COVERAGE OF MAXIMUM POTENTIAL STEP FOR MUTUALLY DEPOLARISING DIPOLES

Potassium on a platinum electrode lowers the work function through a layer of outward-pointing dipoles. Each dipole weakens its neighbours, so the potential step V has a maximum as a function of the dipole density N:

  V(N) = pN / [ε₀(1 + cAN^(3/2))]
  N_m = [2/(cA)]^(2/3),  V_m = pN_m/(3ε₀)

At N_m the step is one third of its undepolarised value pN_m/ε₀.

1. Conventions and premises

SI units are used.
- p is the moment of a lone adsorbate, positive when it points out of the metal.
- A = α/(4πε₀) is the polarisability volume, with α the static polarisability along the surface normal. The effect of an adsorbate's own image is included in p and A.
- V is the potential outside the layer minus that inside. The work function is Φ = Φ₀ − eV, with e > 0 and Φ₀ the value of the bare surface.

The model takes point dipoles on a triangular lattice whose spacing a adjusts to N, so that N = 2/(√3 a²). The metal is an ideal conductor, the dipoles sit at a height much smaller than a, the response is linear, p and A do not depend on N, and no external field is applied.

2. Derivation

Let p′ be the moment of each dipole in the layer. A neighbour at distance r produces the normal field −p′/(4πε₀r³). Its image is parallel to it and, in the limit of small height, adds the same field again. Summed over the lattice:

  E = −2σp′/(4πε₀a³),  σ = Σ (a/r)³

The lattice sum factorises as σ = 6 ζ(3/2) L, with

  L = Σ [(3n+1)^(−3/2) − (3n+2)^(−3/2)], n = 0, 1, 2, …
    = (4/√π) ∫ u² du/(1 + 2 cosh u²), u from 0 to ∞

This gives σ = 11.034. Since 1/a³ = (√3 N/2)^(3/2), the field is E = −cN^(3/2)p′/(4πε₀) with

  c = 2(√3/2)^(3/2) σ = 17.785

Linear response, p′ = p + 4πε₀A E, then reads p′ = p − cAN^(3/2)p′, so

  p′ = p/(1 + cAN^(3/2))

The step is Np′/ε₀. The images do not add to it: they represent the surface charge of the metal, and its mean is zero because the mean field above the metal is zero. This yields V(N).

3. Dimensional analysis

The five quantities V, p, N, A and ε₀ involve three independent dimensions (length, charge, voltage). Two dimensionless groups remain, so

  V = (pN/ε₀) F(AN^(3/2))

The derivation supplies F. It is convenient to define

  x = cAN^(3/2),  N_c = (cA)^(−2/3),  ν = N/N_c = x^(2/3)

In these variables every case falls on one curve:

  V/(pN_c/ε₀) = ν/(1 + ν^(3/2))

Its slope is (1 − ν^(3/2)/2)/(1 + ν^(3/2))². The slope is positive below ν = 2^(2/3) and negative above, so this point is the single maximum. There x = 2, which gives N_m and the factor 1/3.

4. Small and large regimes

Coverage N, at fixed p and A:
- Small N: V = (pN/ε₀)(1 − x + …). The step grows in proportion to N, and the leading correction scales as N^(3/2).
- Large N: V = [p/(ε₀cA√N)](1 − 1/x + …). The step falls as 1/√N.
- Local exponent: d ln V/d ln N = (1 − x/2)/(1 + x), which runs from 1 to −1/2 and is zero at x = 2.

Polarisability volume A, at fixed p and N:
- Small A: V = (pN/ε₀)(1 − cAN^(3/2) + …), the undepolarised step with a correction linear in A.
- Large A: V = [p/(ε₀cA√N)](1 − 1/x + …), so V falls as 1/A.
- Crossover: A_c = 1/(cN^(3/2)).

Lattice factor c: it enters through the product cA, so its regimes are those of A.

Moment p: V is proportional to p for all p in this linear model. There is no crossover in p, and N_m does not depend on it.

At the maximum:

  V_m = (2^(2/3)/3) p/[ε₀(cA)^(2/3)]

Doubling A multiplies both N_m and V_m by 2^(−2/3) = 0.630.

5. Where the crossovers lie

The two leading laws in N meet at x = 1, that is at N = N_c. There V is half of their common value. The maximum lies higher, at N_m = 2^(2/3) N_c = 1.59 N_c.

The crossing of the two leading laws at N = N_c is shown by plotting them with the full V, in units of pN_c/ε₀, against ν = N/N_c; in these variables the curves are the same for all fixed p and A. The full curve stays below both laws, approaches each in its own regime and peaks to the right of their crossing.

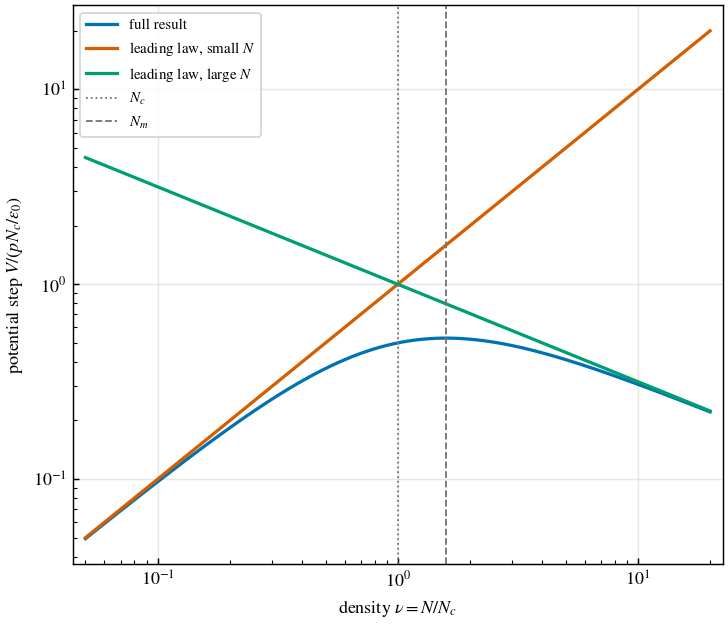

The errors of the limiting laws follow by dividing them by the full V:
- The leading law for small N is too large by the fraction x; that for large N by 1/x.
- With the first correction included, the laws are too small by the fractions x² and 1/x².

For a tolerated fractional error τ < 1, the leading laws therefore hold for N ≤ τ^(2/3)N_c and N ≥ τ^(−2/3)N_c. The corrected laws hold for N ≤ τ^(1/3)N_c and N ≥ τ^(−1/3)N_c.

Around the maximum, put s = N/N_m:

  V/V_m = 3s/(1 + 2s^(3/2)) = 1 − (s − 1)²/4 + …

The linear term vanishes, so a small error in coverage costs step height in second order.

6. Numbers for potassium on platinum

The model uses an assumed moment p = 8 D and an assumed polarisability volume A = 30 Å³. Results that contain them belong to the model. The bare work function is 5.91 eV for Pt(111), and that of polycrystalline potassium is 2.29 eV (compiled values, Tran 2019).

Scales:
- crossover density N_c = 1.52 × 10¹⁴ cm⁻²
- density of maximum step N_m = 2.41 × 10¹⁴ cm⁻²
- dipole spacing at the maximum a_m = (σA)^(1/3) = 6.92 Å
- undepolarised step at N_m: 7.27 V
- actual step V_m = 2.42 V
- lowest work function Φ₀ − eV_m = 3.49 eV

Below the maximum, at N = 2 × 10¹³ cm⁻²:
- x = 0.0477, A_c = 629 Å³
- full V = 0.575 V; leading law 0.603 V; corrected law 0.574 V

Above the maximum, at N = 6 × 10¹⁴ cm⁻²:
- x = 7.84, A_c = 3.83 Å³
- full V = 2.05 V; leading law 2.31 V; corrected law 2.01 V

The assumed A lies below A_c in the first case and above it in the second, so the two coverages fall on opposite sides of the crossover.

For τ = 0.05, the leading laws hold below 2.06 × 10¹³ cm⁻² and above 1.12 × 10¹⁵ cm⁻². The corrected laws hold below 5.60 × 10¹³ cm⁻² and above 4.13 × 10¹⁴ cm⁻².

Dosing window: V is at least 0.9 V_m for s between 0.534 and 2.01, that is for N from 1.29 × 10¹⁴ to 4.85 × 10¹⁴ cm⁻².

Can the layer bring platinum down to the work function of bulk potassium? That takes a step of V_t = 3.62 V, which is more than V_m. With the assumed p and A, no coverage reaches it. The scaling of V_m gives two ways to close the gap:
- at the same A, raise the moment to p V_t/V_m = 11.9 D
- at the same p, reduce the polarisability volume to A(V_m/V_t)^(3/2) = 16.4 Å³

The first leaves N_m unchanged. The second moves it up to 3.60 × 10¹⁴ cm⁻². Adding potassium beyond N_m at unchanged p and A raises the work function again.